## Getting $E^\circ$ and $\gamma_\pm$ from one set of cell voltages

I have voltages of the cell $\mathrm{Pt}\,|\,\mathrm{H_2}\,|\,\mathrm{HCl}(m)\,|\,\mathrm{AgCl}\,|\,\mathrm{Ag}$ at several molalities, with HCl in a methanol–water mixture. The standard potential in this solvent is unknown, and so are the activity coefficients. How do I get both from the same readings, how does the lower permittivity enter, and what does an error in a voltage do to $\gamma_\pm$?

## Answer

The readings are turned into a function that is linear in $m$. Its intercept is $E^\circ$, and each reading then gives its own $\gamma_\pm$.

### Premises and conventions

- $m$ is the molality divided by $m^\circ=1\ \mathrm{mol\,kg^{-1}}$, so it is a pure number. $E$ is the potential of the silver terminal minus that of the platinum terminal.
- The cell is reversible, at open circuit and at fixed temperature and pressure. Both electrodes share one solution of fixed solvent composition, so there is no liquid junction.
- Ag and AgCl are pure solids. Dissolved AgCl and $\mathrm{H_2}$ are taken not to alter the solution, and the pressure dependence of the condensed phases is left out. Hydrogen is an ideal gas of partial pressure $p$.
- Each ion has $\mu_i=\mu_i^\circ+RT\ln(m\gamma_i)$, with $\gamma_i\to1$ as $m\to0$ *in the same mixed solvent*.
- For the activity coefficient, HCl is fully dissociated and the solvent is a continuum of permittivity $\varepsilon=\varepsilon_0\varepsilon_r$. Ion centres approach no closer than $a$, and the Boltzmann factors are linearised. All other contributions to $\ln\gamma_\pm$ are represented by $bm$, with constant $b$.

### Step 1: the cell voltage

When one mole of electrons flows through the outer circuit from platinum to silver, the cell reaction is

$$\tfrac12\mathrm{H_2(g)}+\mathrm{AgCl(s)}\to\mathrm{Ag(s)}+\mathrm{H^+}+\mathrm{Cl^-}.$$

The reversible electrical work gives $\Delta G=-FE_{\rm cell}$. Inserting the chemical potentials,

$$-FE_{\rm cell}=\Delta G^\circ+RT\ln(m\gamma_+)+RT\ln(m\gamma_-)-\tfrac12RT\ln\frac{p}{p^\circ}.$$

Define $\gamma_\pm^2=\gamma_+\gamma_-$ and $E^\circ=-\Delta G^\circ/F$. The two ion terms combine to $2RT\ln(m\gamma_\pm)$. Moving the hydrogen term to the left defines the voltage referred to $p=p^\circ$:

$$E\equiv E_{\rm cell}-\frac{RT}{2F}\ln\frac{p}{p^\circ}=E^\circ-g\ln(m\gamma_\pm),\qquad g\equiv\frac{2RT}{F}.$$

The factor 2 in $g$ comes from the two ions formed per electron. Since $\mu_i^\circ$ refers to infinite dilution in the mixed solvent, $E^\circ$ belongs to that solvent composition.

One reading cannot separate $E^\circ$ from $\gamma_\pm$. The condition $\gamma_\pm\to1$ supplies what is missing:

$$E^\circ=\lim_{m\to0}\,(E+g\ln m).$$

To take this limit from readings at finite $m$, we need the form of $\ln\gamma_\pm$.

### Step 2: the activity coefficient and the permittivity

Let $\rho$ be the mass of solvent per volume of solution, taken as constant. Each ion then has number density $n=N_A\rho m^\circ m$. Around a cation of charge $e$, the linearised charge density of the other ions is

$$n e\left[\left(1-\frac{e\varphi}{k_BT}\right)-\left(1+\frac{e\varphi}{k_BT}\right)\right]=-\varepsilon\kappa^2\varphi,\qquad \kappa^2=\frac{2ne^2}{\varepsilon k_BT}.$$

Poisson's equation for $r>a$ is therefore

$$\frac1{r^2}\frac{d}{dr}\left(r^2\frac{d\varphi}{dr}\right)=\kappa^2\varphi,$$

and its decaying solution is $\varphi=C\exp(-\kappa r)/r$. The sphere of radius $a$ contains the central charge alone, so Gauss's law gives $-4\pi\varepsilon a^2\varphi'(a)=e$. This fixes $C$:

$$\varphi(r)=\frac{e}{4\pi\varepsilon(1+\kappa a)}\,\frac{\exp[-\kappa(r-a)]}{r}.$$

The surrounding charge produces at the central ion the potential

$$\psi=\int_a^\infty\frac{-\varepsilon\kappa^2\varphi(r)}{4\pi\varepsilon r}\,4\pi r^2\,dr=-\frac{e\kappa}{4\pi\varepsilon(1+\kappa a)}.$$

Now charge the central ion from 0 to $e$ through $\lambda e$, with $0\le\lambda\le1$. Charging one ion in a macroscopic solution leaves $\kappa$ fixed, and the surrounding potential is $\lambda\psi$. The work relative to infinite dilution, where $\psi=0$, is

$$\int_0^1\lambda\psi\,e\,d\lambda=\frac{e\psi}{2}.$$

For an anion both the charge and $\psi$ change sign, so the work is the same. Dividing by $k_BT$, writing $\kappa=B\sqrt m$, and adding the linear term gives

$$\ln\gamma_\pm=-\frac{A\sqrt m}{1+Ba\sqrt m}+bm,$$

$$B=\sqrt{\frac{2e^2N_A\rho m^\circ}{\varepsilon k_BT}},\qquad A=\frac{e^2B}{8\pi\varepsilon k_BT}=\frac{e^3\sqrt{2N_A\rho m^\circ}}{8\pi(\varepsilon k_BT)^{3/2}}.$$

This $A$ goes with the natural logarithm. At fixed $T$ and $\rho$, $A\propto\varepsilon_r^{-3/2}$ and $B\propto\varepsilon_r^{-1/2}$.

### Step 3: a function linear in $m$

Inserting $\ln\gamma_\pm$ into the voltage gives

$$E=E^\circ-g\left[\ln m-\frac{A\sqrt m}{1+Ba\sqrt m}+bm\right].$$

If $\ln m$ alone is moved to the left, expansion in $\sqrt m$ yields

$$E+g\ln m=E^\circ+gA\sqrt m-g(ABa+b)m+\dots$$

Plotted against $m$, this has a slope that diverges as $m^{-1/2}$ at the origin, with a coefficient proportional to $A$. Lowering the permittivity therefore makes the curvature near the intercept stronger. Moving the square-root term to the left as well removes it:

$$\boxed{E'\equiv E+\frac{2RT}{F}\left[\ln m-\frac{A\sqrt m}{1+Ba\sqrt m}\right]=E^\circ-\frac{2RT}{F}\,b\,m}$$

The intercept is $E^\circ$ and the slope is $-gb$.

### Step 4: the fit

For $N$ equally weighted readings, minimise $\sum_i(E'_i-\alpha-\beta m_i)^2$. Setting the derivatives with respect to $\alpha$ and $\beta$ to zero gives

$$\beta=\frac{\sum_i(m_i-\bar m)E'_i}{S},\qquad \alpha=\overline{E'}-\beta\bar m,\qquad S=\sum_i(m_i-\bar m)^2.$$

Hence $b=-\beta/g$, and the intercept is a weighted sum of the readings:

$$E^\circ=\alpha=\sum_iw_iE'_i,\qquad w_i=\frac1N-\frac{\bar m(m_i-\bar m)}{S}.$$

The weights satisfy $\sum_iw_i=1$ and $\sum_iw_im_i=0$. With $E^\circ$ known, each reading gives

$$\ln\gamma_{\pm,i}=\frac{E^\circ-E_i}{g}-\ln m_i.$$

### Step 5: what a voltage error does

Keep $m_i$, $T$, $A$, $B$ and $a$ fixed. If $E^\circ$ comes from an independent source and is held fixed, differentiation gives

$$\delta\ln\gamma_{\pm,i}=-\frac{F}{2RT}\,\delta E_i.$$

If $E^\circ$ comes from the same readings, it moves too. The term added to $E$ to form $E'$ does not contain the voltage, so $\delta E'_j=\delta E_j$ and

$$\boxed{\delta\ln\gamma_{\pm,i}=\frac{F}{2RT}\left(\sum_jw_j\,\delta E_j-\delta E_i\right)}$$

Two cases follow:

- **A common offset** $\delta E$ in all readings cancels in $\gamma_\pm$, because $\sum_jw_j=1$. It shifts $E^\circ$ by $\delta E$.
- **An error in reading $i$ alone** gives $\delta\ln\gamma_{\pm,i}=-(1-w_i)F\,\delta E_i/(2RT)$. When $m_i-\bar m>S/(N\bar m)$, $w_i$ is negative and the error exceeds the fixed-$E^\circ$ value in magnitude.

### Numerical illustration: a model methanol–water solvent

Take $T=$ 298.15 K and a model solvent with assumed $\varepsilon_r=$ 60, assumed $\rho=$ 930 kg m⁻³ and assumed closest approach $a=$ 0.45 nm. The formulas give

- $g=$ 51.385 mV
- $A=$ 1.694
- $Ba=$ 1.632

Compared with a solvent of assumed permittivity 80 at the same $T$ and $\rho$, $A$ is larger by the factor 1.54.

The voltages below are invented readings, already referred to $p=p^\circ$. The last column uses the fitted $E^\circ$.

| $m$ | $E$ / mV | $E'$ / mV | $\gamma_\pm$ |
|---|---|---|---|
| 0.005 | 477.72 | 199.95 | 0.899 |
| 0.01 | 443.93 | 199.81 | 0.868 |
| 0.02 | 410.73 | 199.71 | 0.828 |
| 0.05 | 367.41 | 199.22 | 0.769 |
| 0.1 | 334.94 | 198.47 | 0.724 |

With $\bar m=$ 0.0370 and $S=$ 0.006180, the line through the $E'$ values has slope $\beta=$ −15.4 mV. Its intercept and the linear coefficient are

$$E^\circ=200.00\ \mathrm{mV},\qquad b=-\beta/g=0.30.$$

Both curves meet at $E^\circ$ for $m\to0$, but $E+g\ln m$ leaves it with a finite slope in $\sqrt m$, while $E'$ starts out flat and stays close to it. At the lowest molality read, $m=$ 0.005, the two functions still differ by 5.5 mV. They are plotted against $\sqrt m$ with the readings, for $T=$ 298.15 K, $\varepsilon_r=$ 60, $\rho=$ 930 kg m⁻³ and $a=$ 0.45 nm, using the fitted $E^\circ$ and $b$.

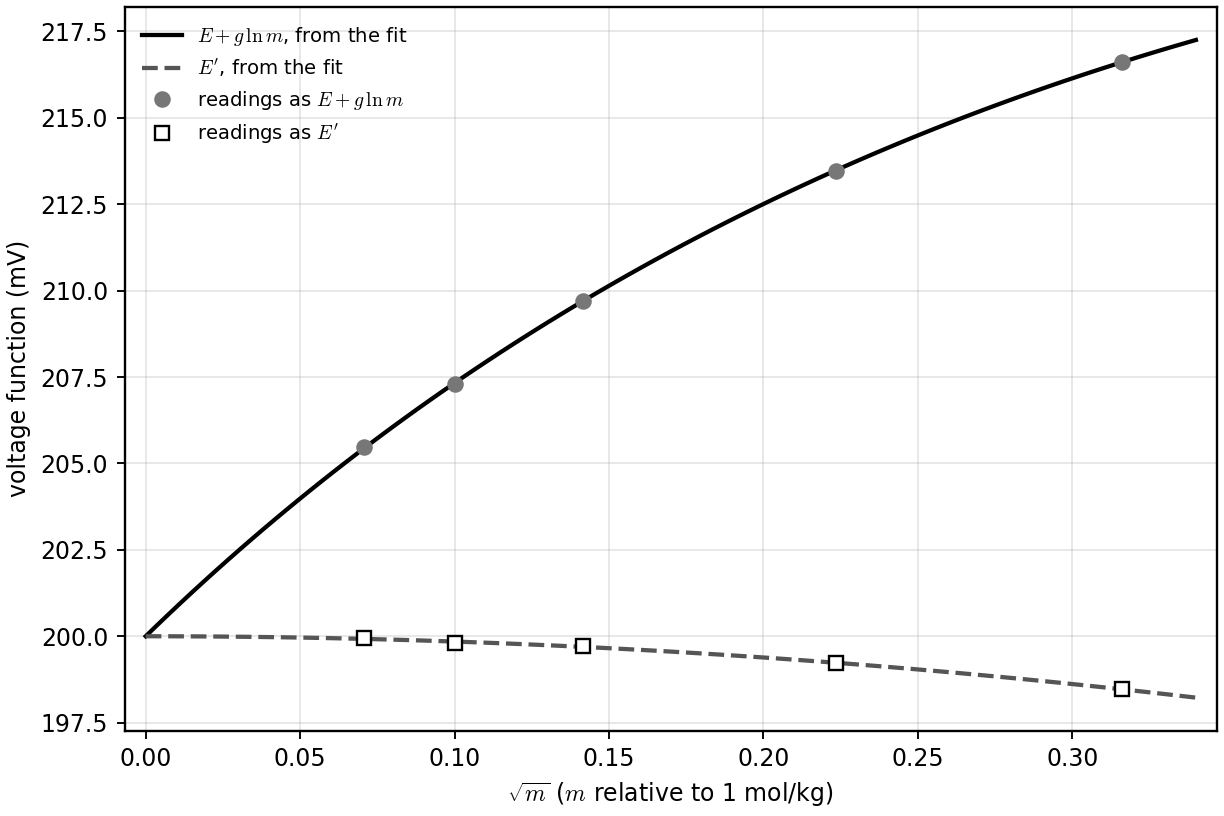

The largest distance of a reading from the line is 0.03 mV. At $m=$ 0.1, the reading gives

$$\ln\gamma_\pm=\frac{E^\circ-E}{g}-\ln m=-0.3235,\qquad \gamma_\pm=0.724.$$

Now let this last reading alone be too high by 0.1 mV:

- With $E^\circ$ held fixed, $\delta\ln\gamma_\pm=$ -0.00195.
- With $E^\circ$ refitted, the weight is $w=$ -0.177, and $\delta\ln\gamma_\pm=$ -0.00229.

The refitted intercept moves down when this reading moves up, so the two shifts add in $E^\circ-E$. For this model solvent, the readings thus yield $E^\circ=$ 200.00 mV and $\gamma_\pm=$ 0.724 at $m=$ 0.1.